\section*{The one-sixth power law of bias-temperature instability}

In the reaction--diffusion model of bias-temperature instability, gate stress breaks hydrogen-passivated bonds at the channel interface, and broken bonds accumulate as fast as the released hydrogen is carried away. When the hydrogen leaves as H$_2$, their density grows as $t^{1/6}$. We obtain this law from a single triangular basis function, then solve the diffusion equation and compare the two results.

\subsection*{Premises}

Model a sidewall of a SiGe-channel pFinFET as a flat interface at $x=0$, and its gate stack as a uniform half-space $x>0$. Constant bias and temperature are applied from $t=0$, when there are no broken bonds and no free hydrogen. Of $N_0$ bonds per unit area, $N(t)$ are broken. With $[\mathrm{H}]$ the volume concentration of atomic hydrogen at the interface, $k_f$ the breaking rate and $k_r$ the repassivation coefficient,
\begin{equation}
\frac{dN}{dt}=k_f\,(N_0-N)-k_r N\,[\mathrm{H}].
\label{eq:rate}
\end{equation}
Let $c(x,t)$ be the concentration of H$_2$ and $c_s(t)=c(0,t)$. We make four assumptions.
\begin{enumerate}
\item Few bonds are broken, $N\ll N_0$, and the net rate is small, $dN/dt\ll k_fN_0$. Equation~\eqref{eq:rate} then reduces to $N[\mathrm{H}]=k_fN_0/k_r$.
\item Atoms and molecules are in local equilibrium at the interface: $c_s=K_2[\mathrm{H}]^2$, with equilibrium constant $K_2$.
\item H$_2$ is the one mobile species. It has a constant diffusivity $D_2$, is not trapped, and vanishes far from the interface.
\item The hydrogen stored as free atoms is left out of the balance, so each molecule accounts for two broken bonds.
\end{enumerate}
The first two assumptions give the boundary law
\begin{equation}
c_s=\frac{B}{N^2},\qquad B=K_2\left(\frac{k_fN_0}{k_r}\right)^2 ,
\label{eq:boundary}
\end{equation}
and the last two give
\begin{equation}
\frac{\partial c}{\partial t}=D_2\frac{\partial^2c}{\partial x^2},\qquad N=2\int_0^\infty c\,dx .
\label{eq:diffusion}
\end{equation}
Multiply the diffusion equation by $x$ and integrate by parts. The first moment of the profile obeys
\begin{equation}
\frac{dM}{dt}=D_2\,c_s,\qquad M=\int_0^\infty x\,c\,dx .
\label{eq:moment}
\end{equation}

\subsection*{The smallest model: one triangle}

Represent the hydrogen cloud by one basis function of adjustable height and depth,
\begin{equation}
c(x,t)=c_s(t)\left(1-\frac{x}{\ell(t)}\right)\quad\text{for } x<\ell ,
\end{equation}
and $c=0$ beyond $\ell$. The three unknowns $N$, $c_s$ and $\ell$ are fixed by the boundary law, the hydrogen balance and the moment equation~\eqref{eq:moment}, which takes the place of the diffusion equation.

The area of the triangle is $c_s\ell/2$, so the balance reads $N=c_s\ell$. Inserting Eq.~\eqref{eq:boundary} gives
\begin{equation}
N^3=B\,\ell .
\label{eq:cube}
\end{equation}
One power of $N$ comes from counting hydrogen, and two come from pairing atoms into molecules. The first moment is $M=c_s\ell^2/6=N^4/(6B)$, and Eq.~\eqref{eq:moment} becomes a single ordinary differential equation,
\begin{equation}
\frac{2N^3}{3B}\frac{dN}{dt}=\frac{D_2B}{N^2},
\qquad\text{or}\qquad
\frac{d(N^6)}{dt}=9B^2D_2 .
\end{equation}
The sixth power of the damage grows at a constant rate. With $N(0)=0$,
\begin{equation}
N^3=3B\sqrt{D_2t},\qquad \ell=3\sqrt{D_2t}.
\label{eq:triangle}
\end{equation}
The cloud deepens as $t^{1/2}$, and by Eq.~\eqref{eq:cube} the damage follows the cube root of the depth: $N\propto t^{1/6}$.

\subsection*{The exponent does not depend on the shape}

Replace the triangle by $c=c_s f(x/\ell)$, where $f\ge0$, $f(0)=1$, and the moments
\begin{equation}
a_0=\int_0^\infty f(u)\,du,\qquad a_1=\int_0^\infty u f(u)\,du
\end{equation}
are finite and positive. Now $N^3=2a_0B\ell$ and $M=a_1N^4/(4a_0^2B)$. Equation~\eqref{eq:moment} gives $d(N^6)/dt=6a_0^2B^2D_2/a_1$, and therefore
\begin{equation}
N^3=2\kappa B\sqrt{D_2t},\qquad \kappa=a_0\sqrt{\frac{3}{2a_1}},\qquad \ell=\sqrt{\frac{3D_2t}{2a_1}} .
\label{eq:shape}
\end{equation}
Every such shape yields the exponent $1/6$. The shape sets the pure number $\kappa$, which is $3/2$ for the triangle.

\subsection*{The general statement}

To find $\kappa$ without choosing a shape, take the Laplace transform of Eq.~\eqref{eq:diffusion} in time, with variable $s$ and a tilde for transforms. The solution that starts empty and decays at large $x$ is $\tilde c=\tilde c_s\exp(-x\sqrt{s/D_2})$. Integration over $x$ gives
\begin{equation}
\tilde N=2\sqrt{D_2/s}\;\tilde c_s .
\end{equation}
Try $N=At^n$ with $0<n<1/2$, so that $c_s=(B/A^2)\,t^{-2n}$. The transform of $t^p$ is $\Gamma(p+1)/s^{p+1}$ for $p>-1$, where $\Gamma$ is the gamma function. Transforming back,
\begin{equation}
At^n=\frac{2B\sqrt{D_2}}{A^2}\,\frac{\Gamma(1-2n)}{\Gamma(3/2-2n)}\;t^{1/2-2n}.
\end{equation}
The powers agree if $n=1/2-2n$, that is $n=1/6$. Matching the coefficients then gives
\begin{equation}
N^3=2K_2\left(\frac{k_fN_0}{k_r}\right)^2\frac{\Gamma(2/3)}{\Gamma(7/6)}\,\sqrt{D_2t}.
\label{eq:general}
\end{equation}
This is Eq.~\eqref{eq:shape} with $\kappa_*=\Gamma(2/3)/\Gamma(7/6)=1.460$. The triangle reproduces the dependence on time and on every physical parameter. Its $N$ lies $0.91$\,\% above the general result at all times.

One basis function also suffices to reproduce $\kappa_*$. Substituting $c\propto t^{-1/3}F(u)$ with $u=x/\sqrt{D_2t}$ into the diffusion equation gives $F''+uF'/2+F/3=0$. The rapidly decaying solution with $F(0)=1$ is
\begin{equation}
F(u)=\frac{2}{\Gamma(1/6)}\int_0^\infty v^{-2/3}\,e^{-(v+u/2)^2}\,dv .
\end{equation}
Indeed, the differential operator turns the integrand into $-\tfrac12\,\partial_v[v^{1/3}e^{-(v+u/2)^2}]$, whose integral is zero. Setting $z=v+u/2$ and exchanging the integrations gives
\begin{equation}
a_0=\frac{12}{\Gamma(1/6)}\int_0^\infty z^{1/3}e^{-z^2}\,dz=\frac{\Gamma(2/3)}{\Gamma(7/6)} .
\end{equation}
Multiplying the equation for $F$ by $u$ and integrating gives $1-a_1+a_1/3=0$, so $a_1=3/2$. Equation~\eqref{eq:shape} then returns $\kappa=\kappa_*$.

Replacing the exact profile $F$ by a simpler shape changes the area of the hydrogen cloud, and hence $N$, only a little. The figure compares $F$ with the triangle, an exponential and a Gaussian at the same time, each with the depth and height fixed by Eqs.~\eqref{eq:shape} and~\eqref{eq:boundary}, and all in units of the exact $c_s$. The triangle starts at 0.982 of the exact height and misses the tail beyond $x=3\sqrt{D_2t}$, but it lies above $F$ at intermediate depths, so the two areas differ by only 0.91\,\%.

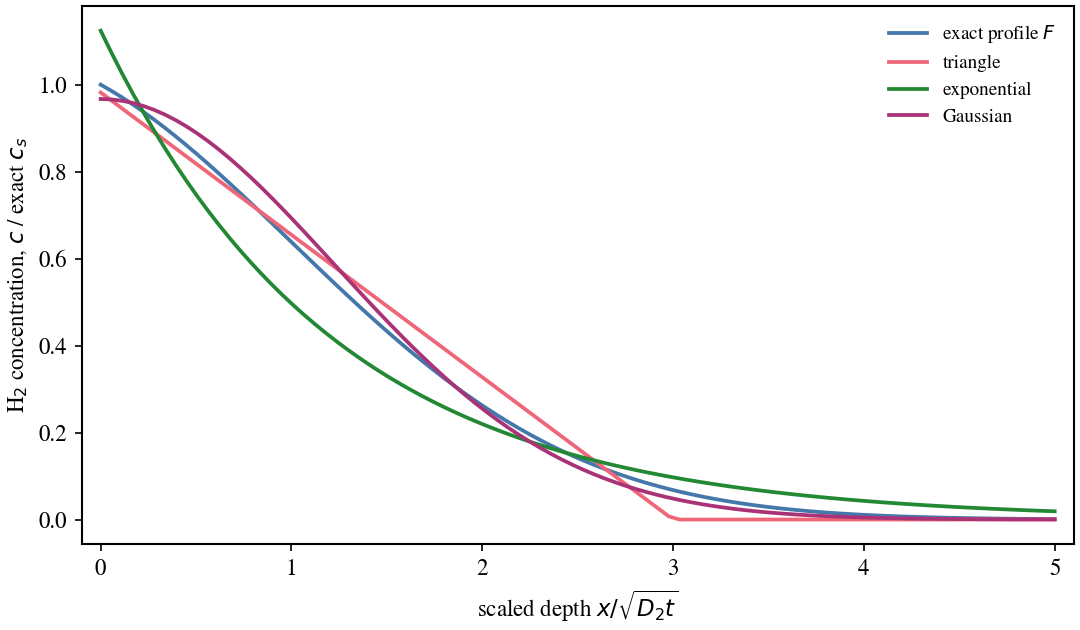

At a fixed time $N$ scales as $\kappa^{1/3}$, while the time to reach a fixed $N$ scales as $\kappa^{-2}$. The last two columns give these quantities relative to Eq.~\eqref{eq:general}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Shape $f(u)$ & $a_0$ & $a_1$ & $\kappa$ & Damage ratio & Time ratio\\
\hline
$e^{-u}$ & $1$ & $1$ & $1.225$ & $0.943$ & $1.420$\\
Triangle & $1/2$ & $1/6$ & $3/2$ & $1.009$ & $0.947$\\
$e^{-u^2}$ & $\sqrt{\pi}/2$ & $1/2$ & $1.535$ & $1.017$ & $0.904$\\
$F(u)$ & $\kappa_*$ & $3/2$ & $1.460$ & $1$ & $1$\\
\hline
\end{tabular}
\end{center}

\subsection*{Numbers for a model fin}

All parameters below are assumed, so the results belong to the model and are not data for SiGe. Take $N_0=10^{13}\ \mathrm{cm^{-2}}$, $k_f=0.1\ \mathrm{s^{-1}}$, $k_r=10^{-14}\ \mathrm{cm^3/s}$, $K_2=10^{-12}\ \mathrm{cm^3}$ and $D_2=10^{-16}\ \mathrm{cm^2/s}$. They give $B=1.00 \times 10^{40}\ \mathrm{cm^{-7}}$.

Let each broken bond carry one positive elementary charge $q$, and count no other charge. The threshold voltage then moves in the negative direction by
\begin{equation}
|\Delta V_T|=\frac{qN}{C_{\mathrm{ox}}},\qquad C_{\mathrm{ox}}=\frac{\varepsilon_r\varepsilon_0}{d},
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity and the gate dielectric has an assumed thickness $d=1.2$~nm and relative permittivity $\varepsilon_r=4$. In the table, $\ell$ is the depth of the triangle and $|\Delta V_T|$ follows from Eq.~\eqref{eq:general}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $\ell$ (nm) & $N$, triangle (cm$^{-2}$) & $N$, general (cm$^{-2}$) & $|\Delta V_T|$ (mV)\\
\hline
$10$ & $0.949$ & $9.83 \times 10^{10}$ & $9.74 \times 10^{10}$ & $5.29$\\
$100$ & $3$ & $1.44 \times 10^{11}$ & $1.43 \times 10^{11}$ & $7.76$\\
$1000$ & $9.49$ & $2.12 \times 10^{11}$ & $2.10 \times 10^{11}$ & $11.4$\\
$10000$ & $30$ & $3.11 \times 10^{11}$ & $3.08 \times 10^{11}$ & $16.7$\\
\hline
\end{tabular}
\end{center}

Each decade of stress multiplies the shift by $10^{1/6}=1.47$.

The first assumption bounds the time window at both ends. The ratio $(dN/dt)/(k_fN_0)=N/(6tk_fN_0)$ falls with time and equals $0.0016$ in the first row. The ratio $N/N_0$ rises with time and equals $0.031$ in the last row. Both are thus small throughout the table.

\subsection*{Lifetime projection}

Define the lifetime $t_L$ as the time at which $|\Delta V_T|$ reaches a limit $V_L$. Inverting Eq.~\eqref{eq:shape} gives
\begin{equation}
t_L=\frac{1}{4\kappa^2K_2^2D_2}\left(\frac{k_r}{k_fN_0}\right)^4\left(\frac{C_{\mathrm{ox}}V_L}{q}\right)^6 ,
\label{eq:life}
\end{equation}
provided the four assumptions and the flat half-space geometry hold at $t_L$. For $V_L=10$~mV under this stress, the general solution gives $459$~s and the triangle gives $434$~s. The sixth power turns the triangle's $0.91$\,\% excess in damage into a lifetime that is $5.3$\,\% shorter.

The bond chemistry of the channel enters Eq.~\eqref{eq:life} through the combination $k_fN_0/k_r$. If a change of germanium content or interface preparation halves this combination at fixed $K_2$, $D_2$ and $C_{\mathrm{ox}}$, the shift at a given time is multiplied by $2^{-2/3}=0.630$. The lifetime grows by a factor of 16, to $7340$~s, and the time exponent remains $1/6$.